**The problem.** The terms of N $2p^3$ are described without spin–orbit coupling by three parameters: a configuration constant $A$, a Slater parameter $F_2=F^2/25$, and the coefficient $\alpha$ of an effective energy $\alpha L(L+1)$. A sampling calculation returns the trace $T(M_L,M_S)$ of the energy matrix over all determinants with given $M_L,M_S$. The values below are made for this exercise and rounded. Their errors are independent, each with standard error $s=$ 0.02 eV, rounding included. Find $A$, $F_2$ and $\alpha$.

| Trace | $(M_L,M_S)$ | Value / eV |
|---|---|---|
| $T_1$ | $(2,\tfrac12)$ | 0.19 |
| $T_2$ | $(1,\tfrac12)$ | 1.55 |
| $T_3$ | $(0,\tfrac12)$ | −0.66 |
| $T_4$ | $(0,\tfrac32)$ | −2.19 |

**Beside “the coefficient of $t^n$ counts states.”** In
$$\prod_{m_l,m_s}\left(1+t\,x^{m_l}y^{m_s}\right)$$
each factor leaves a spin-orbital empty or fills it once. The coefficient of $t^nx^{M_L}y^{M_S}$ is therefore the number $N(M_L,M_S)$ of determinants. For $p^3$ the coefficient of $t^3$ is
$$(x^2+2x+3+2x^{-1}+x^{-2})(y^{1/2}+y^{-1/2})+y^{3/2}+y^{-3/2}.$$
The four blocks in the table thus have dimensions 1, 2, 3 and 1.

**Beside “take the double difference.”** A term $LS$ puts one state into each block with $|M_L|\le L$, $|M_S|\le S$, where $M_L$ and $M_S$ differ from $L$ and $S$ by integers. For $L,S\ge0$, differencing once in each direction isolates the number of terms:
$$n(LS)=N(L,S)-N(L+1,S)-N(L,S+1)+N(L+1,S+1).$$
This gives one each of $^4S$, $^2D$, $^2P$, and for $^2S$ it gives $3-2-1+0=0$.

**Beside “the same for $j^n$.”** Put $\chi_j(w)=\sum_m w^m$ and
$$\binom{N}{n}_w=\prod_{k=1}^{n}\frac{1-w^{N+1-k}}{1-w^k}.$$
The $q$-binomial theorem, with $t$ replaced by $tw^{-j}$, gives the character of $j^n$ including its centring power:
$$w^{-n(2j+1-n)/2}\binom{2j+1}{n}_w .$$
For $n=3$, expanding $\exp\sum_m\ln(1+tw^m)$ to order $t^3$ gives the equivalent form
$$\tfrac16\left[\chi_j(w)^3-3\chi_j(w)\chi_j(w^2)+2\chi_j(w^3)\right].$$
Setting $x=y=w$ splits the $p$ shell into $j=\tfrac32$ and $j=\tfrac12$. The $p^3$ character becomes
$$\chi_{3/2}+(\chi_2+\chi_0)\chi_{1/2}+\chi_{3/2}=\chi_{5/2}+3\chi_{3/2}+\chi_{1/2},$$
which has the same $J$ values as $^4S$, $^2D$ and $^2P$ together.

**Beside “energies follow from traces.”** The energy operator commutes with $\mathbf L$ and $\mathbf S$, so a term adds the same energy to every block it enters. The double difference of $T$ is then the summed energy of the terms $LS$:
$$E(^2D)=T_1,\quad E(^2P)=T_2-T_1,\quad E(^4S)=T_4,\quad 0=T_3-T_2-T_4.$$
The last relation comes from the absent $^2S$ and tests the data. Its right side is −0.020 eV, with standard error $\sqrt3\,s=$ 0.035 eV.

**Beside “the term energies are linear in $F_2$.”** The $p^2$ pair energies are $F_0+10F_2$, $F_0+F_2$ and $F_0-5F_2$ for $^1S$, $^1D$ and $^3P$. The operator
$$F_0-F_2\left(5+12(\mathbf s_1\cdot\mathbf s_2)+3(\mathbf l_1\cdot\mathbf l_2)\right)$$
reproduces all three. Summed over the three pairs of $p^3$, it gives
$$3F_0+F_2\left[\tfrac{15}{2}-6S(S+1)-\tfrac32L(L+1)\right].$$
With $3F_0$ and the one-electron energies collected in $A$,
$$E(^4S)=A-15F_2,\quad E(^2D)=A-6F_2+6\alpha,\quad E(^2P)=A+2\alpha.$$

**Beside “invert.”** Four data determine three energies, so least squares is used. Let $u=E(^2D)+E(^2P)$ and $v=E(^4S)$. Minimising $(T_2-u)^2+(T_4-v)^2+(T_3-u-v)^2$ gives
$$u=\frac{2T_2+T_3-T_4}{3},\qquad v=\frac{2T_4+T_3-T_2}{3},$$
while $E(^2D)=T_1$. Solving the three energy equations then yields
$$\begin{aligned}
A&=\tfrac{1}{12}\left[-20T_1+\tfrac13(28T_2+17T_3-11T_4)\right],\\
F_2&=\tfrac{1}{36}\left[-4T_1+\tfrac13(8T_2+T_3-7T_4)\right],\\
\alpha&=\tfrac{1}{24}\left[8T_1-\tfrac13(4T_2+5T_3+T_4)\right].
\end{aligned}$$

**Beside “quote an error.”** For independent data the squared weights add:
$$\sigma_A=\frac{s}{12}\sqrt{20^2+\frac{28^2+17^2+11^2}{9}},\quad \sigma_{F_2}=\frac{s}{36}\sqrt{\frac{86}{3}},\quad \sigma_\alpha=\frac{s}{24}\sqrt{\frac{206}{3}}.$$
The products of the weights give the correlation of $F_2$ and $\alpha$ as $-106/\sqrt{86\cdot206}=$ −0.796.

A common shift $\delta$ of every determinant's energy changes each trace by $N(M_L,M_S)\,\delta$. The weights pass $\delta$ to $A$ and cancel it in $F_2$ and $\alpha$.

**Answer for the model.**

| Parameter | Value / eV | Standard error / eV |
|---|---|---|
| $A$ | 1.246 | 0.038 |
| $F_2$ | 0.2295 | 0.0030 |
| $\alpha$ | 0.0535 | 0.0069 |

The inferred $\alpha$ exceeds five of its standard errors, so these data call for the $L(L+1)$ energy within this model.

The plot below shows the pairs $(F_2,\alpha)$ allowed by each of the two term intervals, $E(^2D)-E(^4S)=9F_2+6\alpha$ and $E(^2P)-E(^2D)=6F_2-4\alpha$, with the term energies held at their least-squares values. The lines cross at the fitted parameters. At $\alpha=0$ they would require different Slater parameters, $F_2=$ 0.265 eV from the first interval and 0.194 eV from the second.

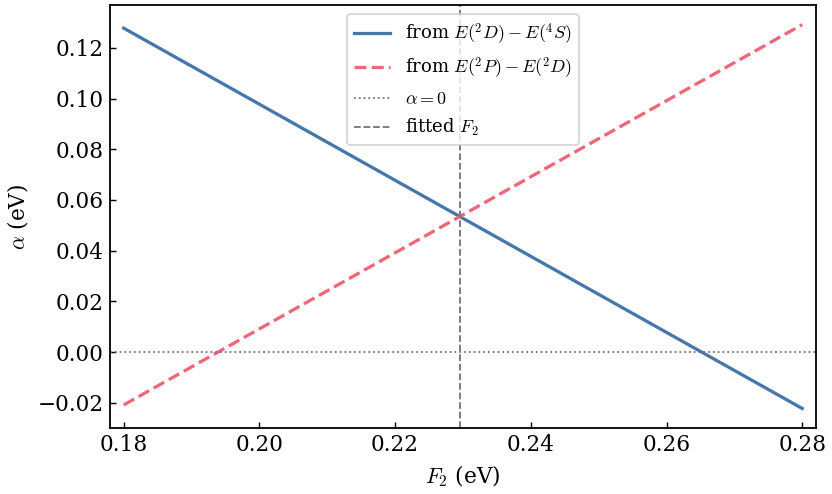

